## Problem

A model of electron attachment to C$_{60}$ replaces the cage by an attractive spherical shell,

$$V(r)=-A\,\delta(r-R),$$

acting on one nonrelativistic electron of mass $m_e$. The radius $R$ = 0.35 nm and the strength $A$ = 0.6 eV nm are assumed, so all numerical results belong to the model.

(a) For a general central potential, derive an upper bound on the number $N_l$ of levels with angular momentum $l$.

(b) For the shell, find the largest $l$ that the bound permits and the strength needed for attachment.

(c) Compute the levels and compare their number with the bound.

(d) Share the integral $\int r|V|\,dr$ equally among several concentric shells. At what ratio of radii do two shells acquire a second s level? How many s levels do five shells hold if successive radii have the ratio $q$ = 1000?

(e) Derive the corresponding bound on the line and apply it to two wells of strength $A$ at $x=\pm R$.

## Solution

### (a) The bound

**What is counted.** Put $U=2m_eV/\hbar^2$, and let $W=|U_-|=\max(-U,0)$ be its attractive part. We take $U$ to be either piecewise continuous with $\int_0^\infty(1+r)|U|\,dr$ finite, or a finite sum of delta shells. A level is a square-integrable solution of

$$-u''+\left[\frac{l(l+1)}{r^2}+U\right]u=-\kappa^2u,\qquad u(0)=0,$$

with $E=-\hbar^2\kappa^2/(2m_e)<0$. Solutions at $E=0$ are not counted, and $N_l$ includes neither spin nor the $2l+1$ orientations.

**Why repulsion may be dropped.** By the min–max principle, $N_l$ is the largest dimension of a space of functions on which

$$Q[u]=\int_0^\infty\left\{u'^2+\left[\frac{l(l+1)}{r^2}+U\right]u^2\right\}dr$$

is negative. Replacing $U$ by $-W$ cannot raise $Q$, so it cannot lower $N_l$. It therefore suffices to bound the count for $U=-W$.

**Where $2l+1$ comes from.** Let $G_\kappa$ be the inverse of the positive operator $-d^2/dr^2+l(l+1)/r^2+\kappa^2$. Its kernel joins the solution regular at the origin to the one decaying at infinity:

$$G_\kappa(r,r')=\sqrt{rr'}\,I_\nu(\kappa r_<)\,K_\nu(\kappa r_>),\qquad \nu=l+\tfrac12 .$$

Here $r_<$ and $r_>$ are the smaller and larger of $r$ and $r'$, and $I_\nu$, $K_\nu$ are modified Bessel functions. Their Wronskian, $I_\nu'(z)K_\nu(z)-I_\nu(z)K_\nu'(z)=1/z$, gives the required jump of $-1$ in slope at $r=r'$. For small arguments $I_\nu(z)\sim(z/2)^\nu/\Gamma(\nu+1)$ and $K_\nu(z)\sim\tfrac12\Gamma(\nu)(2/z)^\nu$, so

$$G_0(r,r')=\frac{r_<^{\,l+1}\,r_>^{-l}}{2l+1},\qquad G_0(r,r)=\frac{r}{2l+1}.$$

**How levels become eigenvalues above one.** The radial equation reads $u=G_\kappa Wu$. With $\phi=\sqrt W\,u$ it becomes

$$\phi=T_\kappa\phi,\qquad T_\kappa=\sqrt W\,G_\kappa\sqrt W .$$

For shells, $W=\sum_i w_i\,\delta(r-R_i)$, the same role is played by the matrix with entries $\sqrt{w_iw_j}\,G_\kappa(R_i,R_j)$. In both cases $T_\kappa$ is symmetric, with eigenvalues $\mu_n(\kappa)\ge0$, and a level occurs whenever one of them equals 1.

Since $dG_\kappa/d\kappa=-2\kappa G_\kappa^2$, each positive eigenvalue decreases strictly and continuously with $\kappa$. It tends to zero as $\kappa\to\infty$, because the trace $\int rW I_\nu(\kappa r)K_\nu(\kappa r)\,dr$ does. An eigenvalue therefore passes through 1 once if $\mu_n(0)>1$, and not at all otherwise. The number of levels is the number of eigenvalues of $T_0$ above 1.

**Why a trace counts.** Each counted eigenvalue contributes more than 1 to the trace, and the others contribute nothing negative. By Mercer's theorem for a continuous positive kernel, the trace is the integral along the diagonal. This gives Bargmann's bound:

$$N_l\le\sum_n\mu_n(0)=\frac{B}{2l+1},\qquad B=\int_0^\infty r\,|U_-(r)|\,dr. \tag{1}$$

The inequality is strict when $N_l\ge1$. Because $U$ has the unit nm$^{-2}$, $B$ is a pure number.

### (b) Two necessary conditions

**One level costs $2l+1$.** By (1), a level of angular momentum $l$ requires $B>2l+1$, that is,

$$l<\tfrac12(B-1).$$

Any binding at all thus requires $B>1$, the Jost–Pais condition.

**The numbers.** For the shell, $W=(g/R)\,\delta(r-R)$ with $g=2m_eAR/\hbar^2$, so $B=g$. With $\hbar^2/(2m_e)$ = 0.0381 eV nm²,

$g$ = (0.6 eV nm)(0.35 nm)/(0.0381 eV nm²) = 5.51.

Hence $l$ < 2.26, and the largest permitted value is $l=2$. Attachment requires $A>A_c$, where $A_c=\hbar^2/(2m_eR)$ = 0.109 eV nm.

### (c) The levels

**One shell has one eigenvalue.** The matrix $T_\kappa$ is now a single number. With $z=\kappa R$, the level condition is

$$g\,I_{l+1/2}(z)\,K_{l+1/2}(z)=1,\qquad E=-\frac{\hbar^2}{2m_eR^2}\,z^2. \tag{2}$$

The left side falls from $g/(2l+1)$ to zero. There is thus one level if $g>2l+1$ and none otherwise, so for a single shell the necessary conditions of (b) are also sufficient. For $l=0$, (2) reduces to $g(1-e^{-2z})=2z$.

Compared with the value 1 that a level requires, the left side of (2), plotted against $z$ at $g$ = 5.51, starts higher for $l=0$, 1 and 2 but lower for $l=3$. The first three curves each cross 1 once, at $z$ = 2.74, 2.29 and 1.10, giving the s, p and d levels. The $l=3$ curve starts at $g/7$ = 0.787 and only falls, so there is no f level.

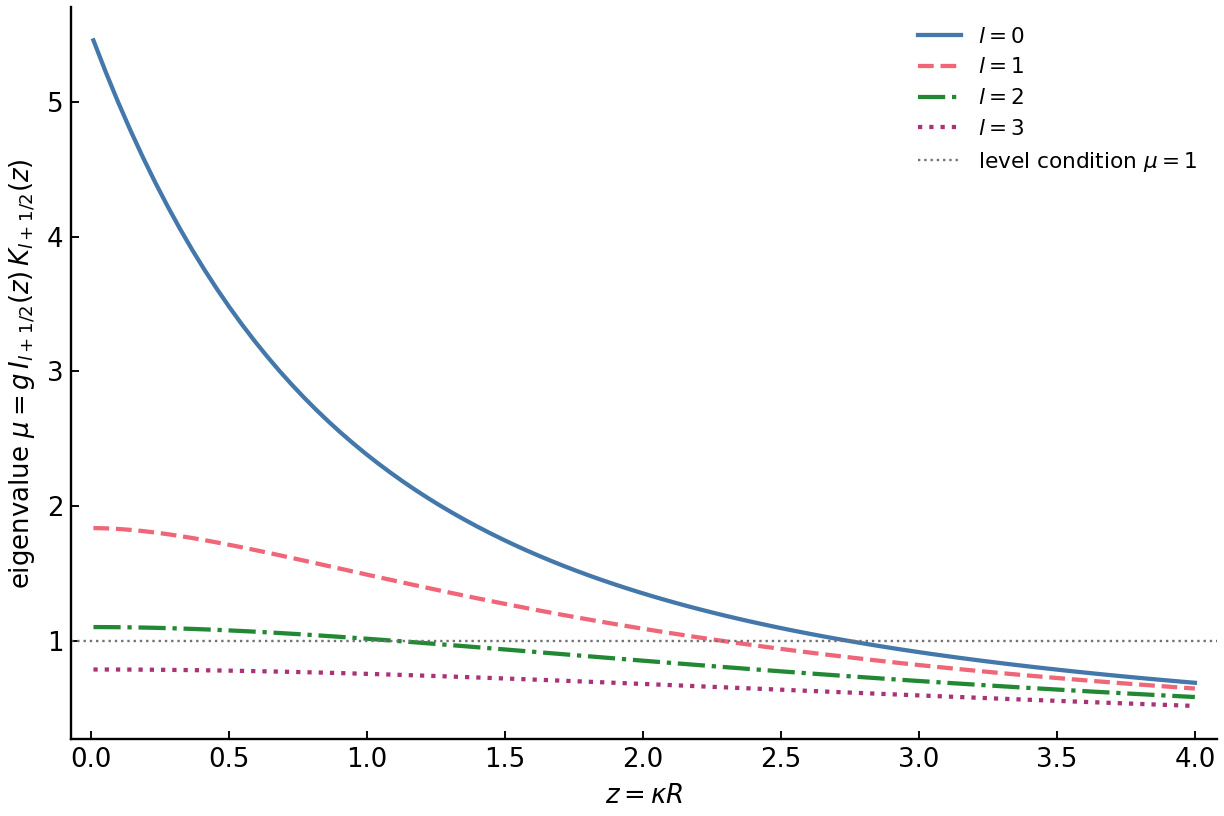

The energy unit is $\hbar^2/(2m_eR^2)$ = 0.311 eV, and solving (2) gives:

| $l$ | $B/(2l+1)$ | Largest $N_l$ allowed | Actual $N_l$ | $z$ | $-E$ (eV) |
|---|---|---|---|---|---|
| 0 | 5.51 | 5 | 1 | 2.74 | 2.34 |
| 1 | 1.84 | 1 | 1 | 2.29 | 1.63 |
| 2 | 1.10 | 1 | 1 | 1.10 | 0.379 |
| 3 | 0.787 | 0 | 0 | none | none |

The model attaches the electron with a ground-state binding energy of 2.34 eV. An f level would require $A>7A_c$ = 0.762 eV nm.

**Where the slack lies.** For $l=0$ the whole trace, 5.51, sits in one eigenvalue and yields one level. To approach the bound, the trace must be shared among eigenvalues that each lie just above 1.

### (d) Sharing the trace

**Separation means a ratio of radii.** For shells with $w_i=g_i/R_i$ we have $B=\sum_i g_i$ and

$$(T_0)_{ij}=\frac{\sqrt{g_ig_j}}{2l+1}\left(\frac{R_<}{R_>}\right)^{l+1/2},$$

where $R_<$ and $R_>$ are the smaller and larger of $R_i$ and $R_j$. Take $n$ shells with $g_i=g/n$ and $R_i=Rq^{\,i-1}$, where $q>1$. Then

$$(T_0)_{ij}=\frac{g}{n(2l+1)}\,\rho^{|i-j|},\qquad \rho=q^{-(l+1/2)}.$$

**Two shells.** For $l=0$ the eigenvalues are $\tfrac g2(1\pm q^{-1/2})$. Since $g>2$, the smaller one exceeds 1 when

$q>(1-2/g)^{-2}$ = 2.46.

With the inner shell at $R$, a second s level appears once the outer radius exceeds 0.862 nm.

**Five shells.** In each row, the off-diagonal powers of $\rho$ sum to less than $2\rho/(1-\rho)$. Gershgorin's theorem then gives, for every eigenvalue,

$$\mu\ge\frac{g}{n(2l+1)}\left(1-\frac{2\rho}{1-\rho}\right). \tag{3}$$

For $n=5$, $l=0$ and $q$ = 1000, we find $\rho$ = 0.0316 and $\mu\ge$ 1.03. All five eigenvalues exceed 1, so $N_0=5$, the largest count that (1) allows at this $B$.

**The constant cannot be lowered.** Choose $g=n(2l+1)(1+\varepsilon)$ with any $\varepsilon>0$. For sufficiently large $q$, (3) gives $N_l=n$, while the right side of (1) is $n(1+\varepsilon)$. Letting $\varepsilon\to0$ shows that no coefficient smaller than $1/(2l+1)$ can serve in (1).

### (e) The line

**Where the extra 1 comes from.** Let $U(x)$ satisfy the premises of (a) on each half-line, and take $Q[\psi]=\int(\psi'^2+U\psi^2)\,dx$. Imposing $\psi(0)=0$ is one linear constraint, so it removes at most one dimension from a space on which $Q$ is negative. It also splits the line into two independent $l=0$ problems. Applying (1) to each gives

$$N\le1+\int_{-\infty}^{\infty}|x|\,|U_-(x)|\,dx. \tag{4}$$

**Two wells.** For $V=-A[\delta(x-R)+\delta(x+R)]$ the integral is $2g$, so $N\le$ 12.0. The Green function on the line is $e^{-\kappa|x-x'|}/2\kappa$, and the eigenvalues of the two-by-two matrix $T_\kappa$ give the conditions

$$g\,\frac{1\pm e^{-2z}}{2z}=1,$$

with the upper sign for even states. The odd condition is the s-wave condition of (c), with binding energy 2.34 eV. The even root is $z$ = 2.77, with binding energy 2.38 eV. Thus $N=2$, in accord with (4).

**Why the 1 must stay.** The left side of the even condition falls from infinity to zero, so it has a root for every $g>0$. For $g<\tfrac12$ the integral in (4) is less than 1 and a level still exists. Without the added 1 the inequality would be false, and the Jost–Pais condition does not carry over to the line.